# Cartesian–spherical transformation coefficients by successive coupling

## Conventions and the two statements

A Cartesian tensor of rank $n$ has $3^n$ components $T_{a_1\dots a_n}$, each index running over $x,y,z$ of a right-handed orthonormal frame. I want the matrix that turns these into spherical components, and its action on a product of $n$ copies of one unit vector. For $n=4$ the two together resolve the second hyperpolarisability of a linear molecule into parts of definite angular momentum.

I take the spherical basis vectors $\mathbf e_{\pm1}=\mp(\mathbf e_x\pm i\mathbf e_y)/\sqrt2$ and $\mathbf e_0=\mathbf e_z$. Their Cartesian components form the rank-1 matrix $\langle a|1;m\rangle=(\mathbf e_m)_a$. With rows $x,y,z$ and columns $m=+1,0,-1$,

$$U_1=\begin{pmatrix}-1/\sqrt2&0&1/\sqrt2\\-i/\sqrt2&0&-i/\sqrt2\\0&1&0\end{pmatrix},\qquad U_1^\dagger U_1=1. \tag{1}$$

The spherical components of a vector are $A_m=\mathbf e_m\cdot\mathbf A$, where the dot product contains no complex conjugation. I set $\hbar=1$. The Clebsch–Gordan coefficients $\langle j\mu\,1\nu|j'm\rangle$ follow the Condon–Shortley convention: they are real, and the one with $\mu=j$, $m=j'$ is positive.

For a real unit vector $\mathbf u$ with polar angles $\theta,\phi$ I write $z=\cos\theta$ and $s=\sin\theta$. The harmonics $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$, with the Condon–Shortley phase, are given for $-l\le m\le l$ by the Rodrigues form

$$C_{lm}(\mathbf u)=\frac{1}{2^l\,l!}\sqrt{\frac{(l+m)!}{(l-m)!}}\;\frac{e^{im\phi}}{s^{m}}\,\frac{d^{\,l-m}}{dz^{\,l-m}}(z^2-1)^l. \tag{2}$$

For $l=1$ this gives $C_{10}=z$ and $C_{1,\pm1}=\mp s\,e^{\pm i\phi}/\sqrt2$, so that $C_{1m}(\mathbf u)=u_m$.

I couple the indices one at a time, from left to right:

$$\langle a_1\dots a_n|j_1\dots j_n;m\rangle=\sum_{\mu,\nu}\langle a_1\dots a_{n-1}|j_1\dots j_{n-1};\mu\rangle\,\langle a_n|1;\nu\rangle\,\langle j_{n-1}\mu\,1\nu|j_nm\rangle. \tag{3}$$

Here $j_1=1$, and each $j_k$ takes the integer values from $|j_{k-1}-1|$ to $j_{k-1}+1$. I call the sequence $p=(j_1\dots j_n)$ a path. The numbers (3) form a matrix $U_n$ with rows $(a_1\dots a_n)$ and columns $(p;m)$, and the spherical components of $T$ are

$$T_{p;m}=\sum_{a_1\dots a_n}T_{a_1\dots a_n}\langle a_1\dots a_n|p;m\rangle. \tag{4}$$

**Statement I.** $U_n$ is a unitary $3^n\times3^n$ matrix. Hence (4) has the inverse $T_{a_1\dots a_n}=\sum_{p,m}T_{p;m}\langle a_1\dots a_n|p;m\rangle^*$, and the sum of the squared moduli of the components is the same in both forms.

**Statement II.** On the stretched path $(1,2,\dots,l)$ the tensor $\mathbf u^{\otimes l}$, with Cartesian components $u_{a_1}\cdots u_{a_l}$, has the spherical components

$$[\mathbf u\times\mathbf u\times\dots\times\mathbf u]^l_m=N_l\,C_{lm}(\mathbf u),\qquad N_l=\sqrt{\frac{l!}{(2l-1)!!}}. \tag{5}$$

The bracket denotes the successive Clebsch–Gordan coupling of $l$ factors, which is what (3) and (4) produce when $T$ is a product of vectors.

## Route 1: induction with the Clebsch–Gordan identities

### Unitarity

I read (3) as a matrix product,

$$U_n=(U_{n-1}\otimes U_1)\,G_n. \tag{6}$$

The rows of $G_n$ are labelled by a path of length $n-1$ and two projections $\mu,\nu$. Its columns are labelled by a path of length $n$ and a projection $m$. An entry vanishes unless the longer path continues the shorter one, and then it equals $\langle j\mu\,1\nu|j'm\rangle$, with $j=j_{n-1}$ and $j'=j_n$. So $G_n$ is block diagonal, with one block for each path of length $n-1$.

A block has $3(2j+1)$ rows. For $j\ge1$ its number of columns is

$$(2j-1)+(2j+1)+(2j+3)=3(2j+1), \tag{7}$$

and for $j=0$ it has the three columns of $j'=1$. Every block is therefore square. The orthogonality relation of the Clebsch–Gordan coefficients,

$$\sum_{\mu,\nu}\langle j\mu\,1\nu|j'm\rangle\langle j\mu\,1\nu|j''m'\rangle=\delta_{j'j''}\delta_{mm'}, \tag{8}$$

says that its columns are orthonormal. Thus $G_n$ is a real orthogonal matrix.

Suppose that $U_{n-1}$ is unitary of order $3^{n-1}$. Then both factors in (6) are square of order $3^n$, and

$$U_n^\dagger U_n=G_n^{\mathsf T}\left(U_{n-1}^\dagger U_{n-1}\otimes U_1^\dagger U_1\right)G_n=G_n^{\mathsf T}G_n=1.$$

For a square matrix this implies $U_nU_n^\dagger=1$ as well. Equation (1) starts the induction, and Statement I follows.

### Coupling a harmonic to the unit vector

The harmonics are complex conjugates of rotation matrix elements, $C_{jm}=(D^j_{m0})^*$, with $D^j_{m0}=\langle jm|e^{-i\phi J_z}e^{-i\theta J_y}|j0\rangle$. I take the Clebsch–Gordan series for the product $D^j_{\mu0}D^1_{\nu0}$ and conjugate it. Since the coefficients are real,

$$C_{j\mu}\,C_{1\nu}=\sum_{j'',m'}\langle j\mu\,1\nu|j''m'\rangle\,\langle j0\,10|j''0\rangle\,C_{j''m'},$$

where all harmonics have the same argument $\mathbf u$. I multiply by $\langle j\mu\,1\nu|j'm\rangle$, sum over $\mu$ and $\nu$, and use (8). One term survives on the right. With $C_{1\nu}=u_\nu$,

$$\sum_{\mu,\nu}\langle j\mu\,1\nu|j'm\rangle\,C_{j\mu}(\mathbf u)\,u_\nu=\langle j0\,10|j'0\rangle\,C_{j'm}(\mathbf u). \tag{9}$$

Coupling one more factor $\mathbf u$ to a harmonic therefore gives a harmonic again, multiplied by a number independent of $m$ and of $\mathbf u$. Racah's formula for the Clebsch–Gordan coefficients gives that number in the three possible cases, the last two for $j\ge1$:

$$\langle j0\,10|j+1,0\rangle=\sqrt{\frac{j+1}{2j+1}},\qquad\langle j0\,10|j0\rangle=0,\qquad\langle j0\,10|j-1,0\rangle=-\sqrt{\frac{j}{2j+1}}. \tag{10}$$

### The product along a path

Now I contract (3) with $u_{a_1}\cdots u_{a_n}$. The first factor on the right becomes the spherical component of $\mathbf u^{\otimes(n-1)}$ on the shorter path, and the second becomes $u_\nu$. If the former is a constant times $C_{j_{n-1}\mu}$, then (9) applies and multiplies the constant by one of the numbers (10). At $n=1$ the constant is 1. By induction, for any path,

$$(\mathbf u^{\otimes n})_{p;m}=K_p\,C_{j_nm}(\mathbf u),\qquad K_p=\prod_{k=2}^{n}\langle j_{k-1}0\,10|j_k0\rangle. \tag{11}$$

A path with two equal neighbouring entries has $K_p=0$. On the stretched path the step from $k-1$ to $k$ contributes $\sqrt{k/(2k-1)}$, so

$$K_{12\dots l}=\sqrt{\frac23\cdot\frac35\cdots\frac{l}{2l-1}}=\sqrt{\frac{l!}{(2l-1)!!}}.$$

This is Statement II.

## Route 2: Hermitian operators and a null vector

### The columns as eigenvectors

I start again from the definitions and regard a column of $U_n$ as a vector in the $3^n$-dimensional space $(\mathbb C^3)^{\otimes n}$, with the Hermitian scalar product. On one index the rotation generators are the Hermitian matrices $(L_c)_{ab}=-i\epsilon_{cab}$, which obey $[L_x,L_y]=iL_z$ and its cyclic permutations. With $L_\pm=L_x\pm iL_y$, direct multiplication gives

$$L_z\mathbf e_m=m\,\mathbf e_m,\qquad L_-\mathbf e_{+1}=\sqrt2\,\mathbf e_0,\qquad L_-\mathbf e_0=\sqrt2\,\mathbf e_{-1},\qquad L_-\mathbf e_{-1}=0. \tag{12}$$

Let $\mathbf J^{(k)}$ be the sum of the generators acting on the first $k$ indices, let $Q_k=\mathbf J^{(k)}\cdot\mathbf J^{(k)}$, and write $\mathbf J$ for the sum over all indices present. All these operators are Hermitian. I call a set of $2j+1$ orthonormal vectors $f_\mu$ a standard multiplet if

$$J_zf_\mu=\mu f_\mu,\qquad J_\pm f_\mu=\sqrt{(j\mp\mu)(j\pm\mu+1)}\;f_{\mu\pm1}. \tag{13}$$

By (12) and its adjoint, the $\mathbf e_m$ are a standard multiplet with $j=1$.

Given a standard multiplet $f_\mu$ on $n-1$ indices, I write down three vectors on $n$ indices:

$$h_{j+1}=f_j\otimes\mathbf e_{+1},\qquad h_j=\frac{\sqrt j\,f_j\otimes\mathbf e_0-f_{j-1}\otimes\mathbf e_{+1}}{\sqrt{j+1}},$$

$$h_{j-1}=\frac{\sqrt{j(2j-1)}\,f_j\otimes\mathbf e_{-1}-\sqrt{2j-1}\,f_{j-1}\otimes\mathbf e_0+f_{j-2}\otimes\mathbf e_{+1}}{\sqrt{j(2j+1)}}. \tag{14}$$

For $j=0$ I keep the first and drop the other two. Each $h_{j'}$ has $J_z$ eigenvalue $j'$. Each has unit norm, because the squared coefficients in the numerators add to $j+1$ and to $j(2j-1)+(2j-1)+1=j(2j+1)$.

Each is also annihilated by $J_+$. For $h_{j+1}$ both factors are already at the top of their multiplets. For the others I use $J_+f_{j-1}=\sqrt{2j}\,f_j$ and $J_+f_{j-2}=\sqrt{2(2j-1)}\,f_{j-1}$. In the numerator of $J_+h_j$ the coefficient of $f_j\otimes\mathbf e_{+1}$ is $\sqrt j\sqrt2-\sqrt{2j}=0$. In that of $J_+h_{j-1}$ the coefficient of $f_j\otimes\mathbf e_0$ is $\sqrt{2j(2j-1)}-\sqrt{2j-1}\sqrt{2j}=0$, and that of $f_{j-1}\otimes\mathbf e_{+1}$ is $-\sqrt2\sqrt{2j-1}+\sqrt{2(2j-1)}=0$.

The commutation relations give

$$Q_n=J_-J_++J_z(J_z+1)=J_+J_-+J_z(J_z-1).$$

The first form shows that $h_{j'}$ has $Q_n$ eigenvalue $j'(j'+1)$, which lowering preserves. The second shows that lowering a unit vector of projection $m$ produces a vector of squared norm $(j'+m)(j'-m+1)$. I divide by the square root of this number at each step. The chain ends at $m=-j'$ and is a standard multiplet of $2j'+1$ unit vectors.

In each vector (14) the term containing $f_j$ has a positive coefficient. The expansion coefficients of the new multiplets in the products $f_\mu\otimes\mathbf e_\nu$ are therefore the Condon–Shortley Clebsch–Gordan coefficients, by the definition of those coefficients. Starting from the $\mathbf e_m$, the construction thus generates the columns defined by (3).

### Unitarity

For $k<n$ the operator $Q_k$ leaves the last index untouched, so each new vector inherits the eigenvalue of $Q_k$ from its parent multiplet. The column $(j_1\dots j_n;m)$ is consequently a joint eigenvector of $Q_1,\dots,Q_n$ and $J_z$, with eigenvalues $j_1(j_1+1),\dots,j_n(j_n+1)$ and $m$.

The function $j(j+1)$ increases strictly for $j\ge0$. Two columns with different labels therefore differ in an eigenvalue of at least one Hermitian operator, and are orthogonal. Each has unit norm by construction.

A parent multiplet of $2j+1$ vectors produces chains of lengths $2j+3$, $2j+1$ and $2j-1$, or one chain of length 3 if $j=0$. Each added index thus triples the number of columns. I have $3^n$ orthonormal vectors in a space of dimension $3^n$, which is Statement I.

### A generating function for the stretched columns

Let $E_{lm}$ be the column of the stretched path. Repeated use of the first vector in (14) gives $E_{ll}=\mathbf e_{+1}^{\otimes l}$. I evaluate $e^{tJ_-}E_{ll}$ in two ways, with $t$ a free parameter.

The lowering operators of different indices commute, so the exponential acts on each factor separately. By (12), each factor becomes

$$\boldsymbol\eta(t)=e^{tL_-}\mathbf e_{+1}=\mathbf e_{+1}+\sqrt2\,t\,\mathbf e_0+t^2\,\mathbf e_{-1}.$$

On the other hand, $k$ applications of (13) give $J_-^kE_{ll}=\sqrt{k!\,(2l)!/(2l-k)!}\;E_{l,l-k}$. Summing the exponential series with $k=l-m$ and equating the two results,

$$\boldsymbol\eta(t)^{\otimes l}=\sum_{m=-l}^{l}t^{\,l-m}\binom{2l}{l-m}^{1/2}E_{lm}. \tag{15}$$

The left side is symmetric in all its indices. Since $\mathbf e_{+1}\cdot\mathbf e_{-1}=-1$, $\mathbf e_0\cdot\mathbf e_0=1$ and the other products vanish, $\boldsymbol\eta\cdot\boldsymbol\eta=-2t^2+2t^2=0$. So the trace of the left side over any pair of indices vanishes too. Both properties hold for every $t$, and hence each $E_{lm}$ is a symmetric traceless tensor.

Contracting (15) with $\mathbf u^{\otimes l}$, and writing $S_{lm}$ for the bracket on the left of (5), I get

$$(\boldsymbol\eta\cdot\mathbf u)^l=\sum_{m=-l}^{l}t^{\,l-m}\binom{2l}{l-m}^{1/2}S_{lm}. \tag{16}$$

### Completing the square

For $s\ne0$ I put $w=s\,e^{-i\phi}$. Using $s^2=1-z^2$,

$$\boldsymbol\eta\cdot\mathbf u=\frac{-s\,e^{i\phi}+2tz+t^2w}{\sqrt2}=\frac{(z+tw)^2-1}{\sqrt2\,w}.$$

The $l$-th power of the numerator is the polynomial $(z^2-1)^l$ with its argument shifted by $tw$. Taylor's theorem gives the finite sum

$$(\boldsymbol\eta\cdot\mathbf u)^l=2^{-l/2}\sum_{k=0}^{2l}\frac{t^k\,w^{k-l}}{k!}\,\frac{d^k}{dz^k}(z^2-1)^l.$$

At $k=l-m$ the power of $w$ is $w^{-m}=e^{im\phi}/s^m$, the factor that stands before the derivative in (2). The coefficient of $t^{l-m}$ is therefore

$$\frac{2^{-l/2}}{(l-m)!}\;2^l\,l!\,\sqrt{\frac{(l-m)!}{(l+m)!}}\;C_{lm}=\frac{2^{l/2}\,l!}{\sqrt{(l-m)!\,(l+m)!}}\;C_{lm}.$$

In (16) the same coefficient is $\sqrt{(2l)!/[(l-m)!\,(l+m)!]}\;S_{lm}$. The factorials that depend on $m$ cancel, and with $(2l)!=2^l\,l!\,(2l-1)!!$,

$$S_{lm}=\frac{2^{l/2}\,l!}{\sqrt{(2l)!}}\,C_{lm}=\sqrt{\frac{l!}{(2l-1)!!}}\;C_{lm}.$$

Both sides are continuous on the sphere, so the equality extends to the poles $s=0$. This is Statement II again.

## Rank four: a model second hyperpolarisability

As a stand-in for a process gas molecule such as CO₂, I take a model molecule, assumed linear and centrosymmetric, with axis $\mathbf u$. I define its static second hyperpolarisability as the fully symmetric tensor $\gamma$ in the fourth-order energy $-\frac1{24}\sum\gamma_{a_1a_2a_3a_4}F_{a_1}F_{a_2}F_{a_3}F_{a_4}$ in a uniform field $\mathbf F$. In a frame with $z$ along the axis, axial symmetry leaves three independent components:

$$\gamma_\parallel=\gamma_{zzzz},\qquad\gamma_\perp=\gamma_{xxxx}=\gamma_{yyyy}=3\gamma_{xxyy},\qquad\gamma_\times=\gamma_{xxzz}=\gamma_{yyzz}.$$

For a unit field direction $\mathbf v$ and $\xi=\mathbf u\cdot\mathbf v$, the contraction of $\gamma$ with $\mathbf v^{\otimes4}$ is

$$\gamma_\parallel\xi^4+6\gamma_\times\xi^2(1-\xi^2)+\gamma_\perp(1-\xi^2)^2=g_0+g_2P_2(\xi)+g_4P_4(\xi), \tag{17}$$

where the $P_j$ are Legendre polynomials and

$$g_0=\frac{3\gamma_\parallel+12\gamma_\times+8\gamma_\perp}{15},\qquad g_2=\frac{4(3\gamma_\parallel+3\gamma_\times-4\gamma_\perp)}{21},\qquad g_4=\frac{8\Delta}{35},\qquad\Delta=\gamma_\parallel-6\gamma_\times+\gamma_\perp.$$

At rank four there are 3, 6, 6, 3 and 1 paths ending in $j=0,1,2,3,4$. Six of them have no equal neighbours and hence $K_p\ne0$; they are listed in the table below. Unitarity, (11) and the addition theorem $\sum_mC_{jm}(\mathbf u)C_{jm}(\mathbf v)^*=P_j(\xi)$ give

$$\xi^4=\sum_{p,m}(\mathbf u^{\otimes4})_{p;m}(\mathbf v^{\otimes4})^*_{p;m}=\sum_j\kappa_jP_j(\xi), \tag{18}$$

where $\kappa_j$ is the sum of $K_p^2$ over the paths ending in $j$. The values are $\kappa_0=1/5$, $\kappa_2=4/7$ and $\kappa_4=N_4^2=8/35$.

To apply (11) to $\gamma$, I write it as an integral over unit vectors $\mathbf q$:

$$\gamma=\sum_{j=0,2,4}\frac{g_j}{\kappa_j}\,\frac{2j+1}{4\pi}\int P_j(\mathbf u\cdot\mathbf q)\;\mathbf q^{\otimes4}\,d\Omega_q.$$

The kernel $(2j+1)P_j(\mathbf u\cdot\mathbf q)/4\pi$ projects a function of $\mathbf q$ on its harmonics of degree $j$ and evaluates the result at $\mathbf u$. By (18), the right side contracted with $\mathbf v^{\otimes4}$ therefore reproduces (17). Two fully symmetric tensors with the same quartic form are equal, which proves the representation. Inserting (11) under the integral gives, with $j=j_4$,

$$\gamma_{p;m}=K_p\,\frac{g_j}{\kappa_j}\,C_{jm}(\mathbf u) \tag{19}$$

on the six paths, and zero on the others.

Route 2 gives the stretched component separately. The tensor $\gamma$ equals $\Delta\,\mathbf u^{\otimes4}$ plus terms containing a Kronecker delta, and these terms vanish on contraction with the traceless $E_{4m}$. Hence $\gamma_{1234;m}=\Delta N_4C_{4m}(\mathbf u)$, in agreement with (19).

For the model I assume $\gamma_\parallel$ = 1200, $\gamma_\perp$ = 800 and $\gamma_\times$ = 400, in atomic units $e^4a_0^4/E_h^3$. Then $g_0$ = 986.7, $g_2$ = 304.8 and $g_4$ = -91.4 in the same units, $g_0$ being the average of (17) over orientations. In the molecular frame $C_{jm}=\delta_{m0}$, and the model's nonzero components are these:

| Path $p$ | $K_p$ | $\gamma_{p;0}$ (atomic units) |
|---|---|---|
| $(1,0,1,0)$ | $1/3$ | 1644.4 |
| $(1,2,1,0)$ | $\sqrt{4/45}$ | 1470.8 |
| $(1,0,1,2)$ | $-\sqrt{2/9}$ | -251.4 |
| $(1,2,1,2)$ | $-\sqrt{8/45}$ | -224.9 |
| $(1,2,3,2)$ | $-\sqrt{6/35}$ | -220.8 |
| $(1,2,3,4)$ | $\sqrt{8/35}$ | -191.2 |

The root of the sum of their squares is 2250.9. The Cartesian norm $(\gamma_\parallel^2+\tfrac83\gamma_\perp^2+12\gamma_\times^2)^{1/2}$ is 2250.9, as Statement I requires.

The direction cosine $\xi$ runs in the figure from a field across the axis to a field along it, and the contraction (17) is drawn with its truncations after $j=0$ and $j=2$, for $\gamma_\parallel$ = 1200, $\gamma_\perp$ = 800 and $\gamma_\times$ = 400 atomic units. The full form rises from $\gamma_\perp$ to $\gamma_\parallel$, and the rank-2 part accounts for most of its variation about the average $g_0$. The gap between the two curves is $g_4P_4(\xi)$, the contribution of the stretched path alone, which is largest along the axis, where it lowers the value by 91.4 atomic units.

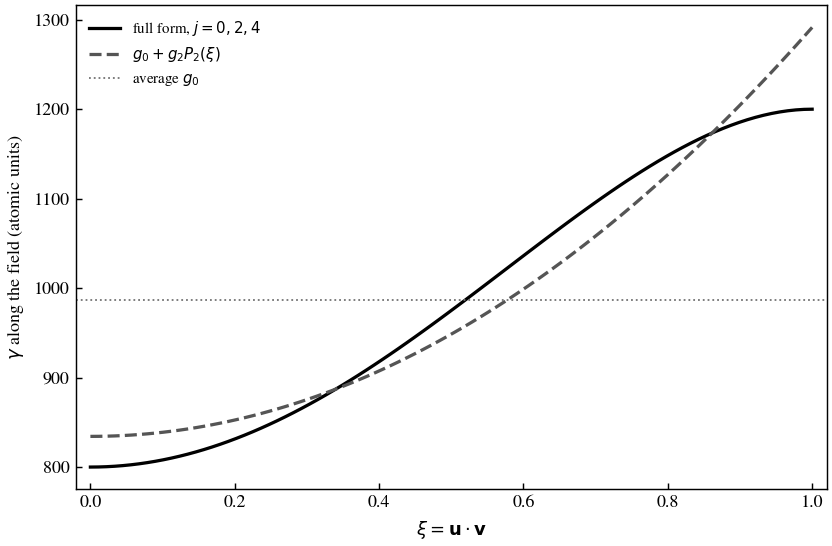

## What each route assumes

**Both routes** assume three dimensions, an orthonormal frame, the coupling order (3) and the phases fixed at the start. Neither assumes any index symmetry of $T$; the full symmetry of $\gamma$ is a premise of the example. Statement II needs all factors to be the same real unit vector. For a vector of length $r$, homogeneity adds a factor $r^l$. If I multiplied $U_1$ by $i$, then $U_n$ would gain the factor $i^n$ and stay unitary, while the right side of (5) would gain $i^l$.

**Route 1** takes the Clebsch–Gordan algebra as given. For unitarity it uses (1), the triangle rule and the orthogonality relation (8), and no value of an individual coefficient. For Statement II it adds the relation between harmonics and rotation matrices, the Clebsch–Gordan series and the values (10). The positive sign of $N_l$ comes from the first of those values. The explicit form (2) enters through $C_{1m}=u_m$. From these premises the route delivers $K_p$ for every path, which I needed for the rank-0 and rank-2 parts of $\gamma$.

**Route 2** takes as given the Hermitian generators, their commutation relations, the definition of the Clebsch–Gordan coefficients with its phase rule, and the Rodrigues form (2) for every $l$. It uses neither (8) nor the Clebsch–Gordan series nor (10). Orthogonality comes from distinct eigenvalues, normalisation from the ladder, and $N_l$ from comparing two expansions of one polynomial. The positive sign of $N_l$ rests on the phase of (2) together with $E_{ll}=\mathbf e_{+1}^{\otimes l}$. Its generating function covers the stretched path and shows that those columns are symmetric and traceless. Any other bracketing in which every coupling is stretched has the same top vector $\mathbf e_{+1}^{\otimes l}$ and the same lowering operator, so (5) holds for that bracketing too.